QUESTION: Drain charge of a fin transistor, from weak to strong inversion

I have a long n-channel fin in moderate inversion with a saturated drain, and I need the part of the channel charge that belongs to the drain terminal. With q the normalized mobile charge and x = q + 1/2, taken at the source (x_s) and at the drain (x_d), the expression to be shown is

Q_D / (2WLC kT/e) = (2/15) (3x_d³ + 6x_d²x_s + 4x_d x_s² + 2x_s³) / (x_s + x_d)² − 1/4.

How does this follow from drift-diffusion? I would like two derivations by different methods, and a list of what each one assumes.

ANSWER

The first derivation integrates the steady charge profile with the Ward-Dutton weight. The second never uses that weight: it lets the terminal voltages change slowly and reads the drain charge off the drain current. Both start from the same transport law.

CONVENTIONS AND TRANSPORT LAW

Let y run from the source (y = 0) to the drain (y = L), and let ξ = y/L. W is the total gated width of the fin cross-section, C the gate capacitance per gated area, μ the electron mobility, e the elementary charge and U = kT/e. Q(y) is the magnitude of the mobile electron charge per gated area. Q_D and Q_S are magnitudes too; the electron charges assigned to the terminals are −Q_D and −Q_S.

The body is undoped and so thin that its potential ψ is uniform over the cross-section. The channel is long enough for the gate field to fix the charge at each y. With V_GF the gate voltage measured from flat band, Gauss's law gives

Q = C (V_GF − ψ), hence ∂ψ/∂y = −(1/C) ∂Q/∂y.

Let J be the flow of electron charge magnitude towards the drain. It equals the conventional current from drain to source. Drift plus diffusion, with the Einstein relation, gives

J = μW (Q ∂ψ/∂y − U ∂Q/∂y) = −μW (Q/C + U) ∂Q/∂y.

Now set Q = 2CU q. The bracket becomes U(2q + 1) = 2U x, and ∂q/∂y = ∂x/∂y, so

J = −K ∂(x²)/∂ξ, with K = 2μWCU²/L.   (1)

The two terms of the bracket also show that the ratio of drift to diffusion current is 2q at every point. The two are equal where q = 1/2, that is, x = 1.

The end values follow from the terminal voltages. Boltzmann statistics give Q ∝ exp[(ψ − V)/U], where V is the electron quasi-Fermi potential. Eliminating ψ gives

(V_GF − V)/U = 2q + ln q + constant,

(V_D − V_S)/U = 2(q_s − q_d) + ln(q_s/q_d).   (2)

I abbreviate Q₀ = 2WLCU, s = x_s, d = x_d and D = s² − d². In the derivations s ≠ d; the case s = d is treated afterwards.

DERIVATION 1: WEIGHTED INTEGRAL OVER THE STEADY PROFILE

The Ward-Dutton partition defines

Q_D = W ∫₀ᴸ (y/L) Q dy, so Q_D/Q₀ = ∫₀¹ ξ q dξ.

In the steady state J does not depend on ξ. By (1), x² is then linear in ξ:

x² = s² − Dξ, ξ = (s² − x²)/D, dξ = −2x dx/D.

Use x as the integration variable. The source end ξ = 0 is x = s and the drain end ξ = 1 is x = d; the minus sign in dξ reverses the limits:

Q_D/Q₀ = (2/D²) ∫_d^s (s² − x²)(x − 1/2) x dx.

Split the factor x − 1/2. The constant −1/2 contributes −(1/2) ∫₀¹ ξ dξ = −1/4. The other part is

(2/D²) ∫_d^s (s²x² − x⁴) dx
= (2/D²) [ s²(s³ − d³)/3 − (s⁵ − d⁵)/5 ]
= (2/15) (2s⁵ − 5s²d³ + 3d⁵)/D².

The numerator contains the factor (s − d)². To see this, multiply out

(s² − 2sd + d²)(2s³ + 4s²d + 6sd² + 3d³)

and collect powers:

s⁵: 2
s⁴d: 4 − 4 = 0
s³d²: 6 − 8 + 2 = 0
s²d³: 3 − 12 + 4 = −5
sd⁴: −6 + 6 = 0
d⁵: 3

This is the numerator. Since D² = (s − d)²(s + d)², the factor (s − d)² cancels, and

Q_D/Q₀ = (2/15) (3d³ + 6d²s + 4ds² + 2s³)/(s + d)² − 1/4.   (3)

This is the stated result.

DERIVATION 2: DRAIN CURRENT UNDER SLOWLY CHANGING VOLTAGES

Here the drain charge is defined by what it does in a circuit. Let the terminal voltages vary slowly, so that s and d depend on time. Q_D is the function of s and d for which

J(ξ = 1) = K(s² − d²) − dQ_D/dt   (4)

to first order in the rates of change, with Q_D = 0 for an empty channel. The first term is the steady current. The minus sign says that electrons which fill the channel from the drain reduce the net flow out through the drain.

Step 1: the perturbed profile. Without recombination or gate leakage, charge conservation reads

∂J/∂ξ = −Q₀ ∂q/∂t.

Equation (1) holds at each instant, because V_GF is the same at all y. With u = x² the two equations combine to

K ∂²u/∂ξ² = Q₀ ∂q/∂t, u(0) = s², u(1) = d².

To first order in the rates, the q on the right may be taken from the steady profile belonging to the present s and d. Let h(ξ) solve the boundary-value problem

h″ = q_steady, h(0) = h(1) = 0,   (5)

where primes are derivatives with respect to ξ. Then

u = s² − Dξ + (Q₀/K) ∂h/∂t

satisfies the equation and both boundary conditions. The flow at the drain is

J(1) = −K u′(1) = KD − Q₀ ∂h′(1)/∂t.

Comparison with (4) gives

Q_D/Q₀ = h′(1).

The additive constant is zero, because an empty channel has q = 0 and therefore h = 0.

Step 2: solving for h. In the steady profile w = s² − Dξ is linear in ξ, and q_steady = √w − 1/2. Two derivatives with respect to ξ equal D² times two derivatives with respect to w. A particular solution of h″ = q_steady is therefore P(w)/D² with

P(w) = (4/15) w^(5/2) − w²/4,

since P″(w) = √w − 1/2. Subtracting the straight line through its end values enforces the boundary conditions:

h = { P(w) − (1 − ξ) P(s²) − ξ P(d²) } / D².

Differentiate at ξ = 1, where w = d² and dw/dξ = −D:

h′(1) = { P(s²) − P(d²) − D P′(d²) } / D².

Step 3: evaluation. Use P′(w) = (2/3) w^(3/2) − w/2. The quadratic part of P contributes

−(s⁴ − d⁴)/4 + D d²/2 = −(D/4)(s² + d² − 2d²) = −D²/4,

which becomes −1/4 after division by D². The other part of P contributes

(4/15)(s⁵ − d⁵) − (2/3)(s² − d²)d³.

Take out (2/15)(s − d):

(2/15)(s − d) [ 2(s⁴ + s³d + s²d² + sd³ + d⁴) − 5d³(s + d) ]
= (2/15)(s − d) [ 2s⁴ + 2s³d + 2s²d² − 3sd³ − 3d⁴ ].

The square bracket vanishes at s = d, and polynomial division by s − d leaves 2s³ + 4s²d + 6sd² + 3d³. Dividing by D² = (s − d)²(s + d)² gives

Q_D/Q₀ = (2/15)(2s³ + 4s²d + 6sd² + 3d³)/(s + d)² − 1/4,

which is (3) again.

A frequency-domain check. Start from a uniform channel with x = d, and modulate the source value by a small δ exp(iωt) at fixed drain value. The linearized equation is δx″ = κ² δx with κ² = iωQ₀/(2Kd). Its solution is

δx = δ exp(iωt) sinh[κ(1 − ξ)]/sinh κ.

The modulation of the flow at the drain is

2Kd δ exp(iωt) κ/sinh κ = 2Kd δ exp(iωt) (1 − κ²/6 + …).

The term in κ² equals −iωQ₀ δ exp(iωt)/6. By (4), ∂(Q_D/Q₀)/∂s must then be 1/6 at s = d. Differentiating (3) gives (2/15)(20/4 − 30/8) = 1/6.

FROM WEAK TO STRONG INVERSION

For q ≥ 0 both x values are at least 1/2, so s + d ≥ 1 and (3) has no singularity. At s = d it gives x/2 − 1/4 = q/2, which is also the direct value of ∫ξ q dξ for a uniform channel. One formula thus covers these cases:

• Weak inversion, q_s and q_d → 0: to first order Q_D/Q₀ = q_s/6 + q_d/3. This is the weighted integral of a linear charge profile.

• Strong inversion at the source with a saturated drain, q_s → ∞ and q_d → 0: Q_D/Q₀ approaches (4/15) q_s in ratio.

Saturation means q_d → 0, hence x_d → 1/2 and not x_d → 0. Inserting x_d = 1/2 and writing q for q_s turns (3) into

Q_D/Q₀ = q (16q² + 25q + 10) / [60 (1 + q)²].   (6)

The total mobile charge in the same limit is

(Q_S + Q_D)/Q₀ = ∫₀¹ q dξ = q (4q + 3) / [6 (1 + q)],

where q in the integral is the local charge and q on the right is its source value. The drain's share is

Q_D/(Q_S + Q_D) = (16q² + 25q + 10) / [10 (1 + q)(4q + 3)].

Its derivative is (12q² + 16q + 5)/[10 (1 + q)²(4q + 3)²], which is positive. The share therefore rises steadily from 1/3 in weak inversion to 2/5 in strong inversion. Some values for the saturated drain:

q_s = 0.1: Q_D/Q₀ = 0.0174, drain share 0.339
q_s = 1: Q_D/Q₀ = 0.212, drain share 0.364
q_s = 10: Q_D/Q₀ = 2.56, drain share 0.393

The drain's share Q_D/(Q_S + Q_D) is plotted against the normalized source charge q_s for a saturated drain, q_d → 0, with its two limits as horizontal lines. Most of the rise from 1/3 to 2/5 takes place between q_s = 0.1 and q_s = 10, so moderate inversion lies on the slope between the two limits.

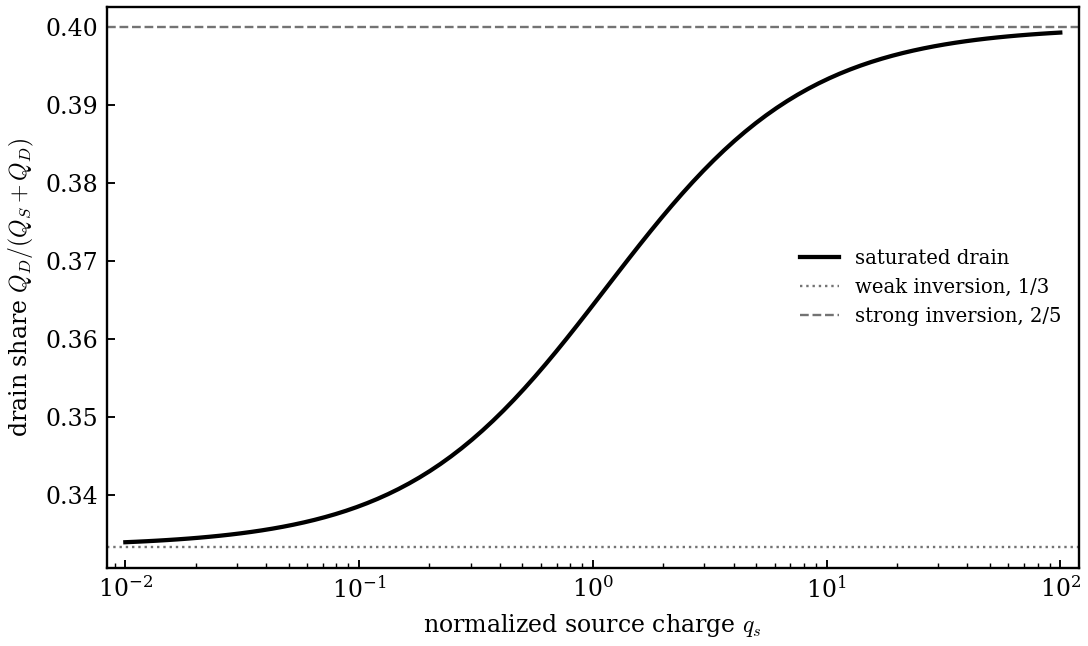

The gate's control over the drain charge follows as well. At fixed source voltage the charge relation gives dq_s/dV_G = q_s/[U(1 + 2q_s)], and the corresponding derivative of q_d vanishes as q_d → 0. Differentiating (6) then gives

∂Q_D/∂V_G = 2WLC · q (8q³ + 24q² + 20q + 5) / [30 (1 + q)³(1 + 2q)].   (7)

It tends to WLC q/3 for small q and to (4/15) WLC for large q.

NUMBERS FOR A FIN IN MODERATE INVERSION

Take a model fin of height 50 nm, gated on its two sidewalls, so W = 100 nm. Its channel length is 1000 nm and its temperature 300 K. The gate capacitance per area is an assumed 0.02 F/m². Let q_s = 1 and V_D − V_S = 0.3 V.

• The thermal voltage is U = 25.9 mV and the charge unit is Q₀ = 1.03 × 10⁻¹⁶ C.

• Equation (2) gives q_d = 6.74 × 10⁻⁵.

• Equation (3) gives Q_D/Q₀ = 0.213, so Q_D = 2.20 × 10⁻¹⁷ C. This corresponds to 137 electrons.

• The saturated form (6) differs from (3) by a relative 6.7 × 10⁻⁵.

• At the source the drift current is 2 times the diffusion current. The two are equal at ξ = (x_s² − 1)/(x_s² − x_d²) = 0.625, and diffusion is the larger part from there to the drain. Both mechanisms thus shape the profile that Q_D weights.

• Equation (7) gives ∂Q_D/∂V_G = 3.17 × 10⁻¹⁶ F.

WHAT EACH ROUTE ASSUMES

Both routes use:

• an undoped body with uniform potential over the cross-section, and a channel long enough for the local relation Q = C(V_GF − ψ);
• drift-diffusion with the Einstein relation, and μ, W, C and T constant along the channel;
• mobile charge of electrons alone;
• Boltzmann statistics when the end charges are computed from voltages through (2). Formula (3) itself, as a function of x_s and x_d, needs the transport law (1).

Derivation 1 further uses:

• a steady state with the same current at every ξ;
• the weight y/L as the definition of the drain charge. Nothing in this route explains the weight.

Derivation 2 further uses:

• charge conservation in the channel, without recombination or gate leakage;
• voltage changes slow enough for a first-order treatment in the rates;
• end charges that follow the terminal voltages without delay.

It does not presuppose the weight y/L but yields it. Multiply (5) by ξ and integrate by parts:

∫₀¹ ξ q dξ = ∫₀¹ ξ h″ dξ = h′(1) − h(1) + h(0) = h′(1).

Under the premises of the second route, the Ward-Dutton integral is therefore the charge whose rate of change appears in the drain current.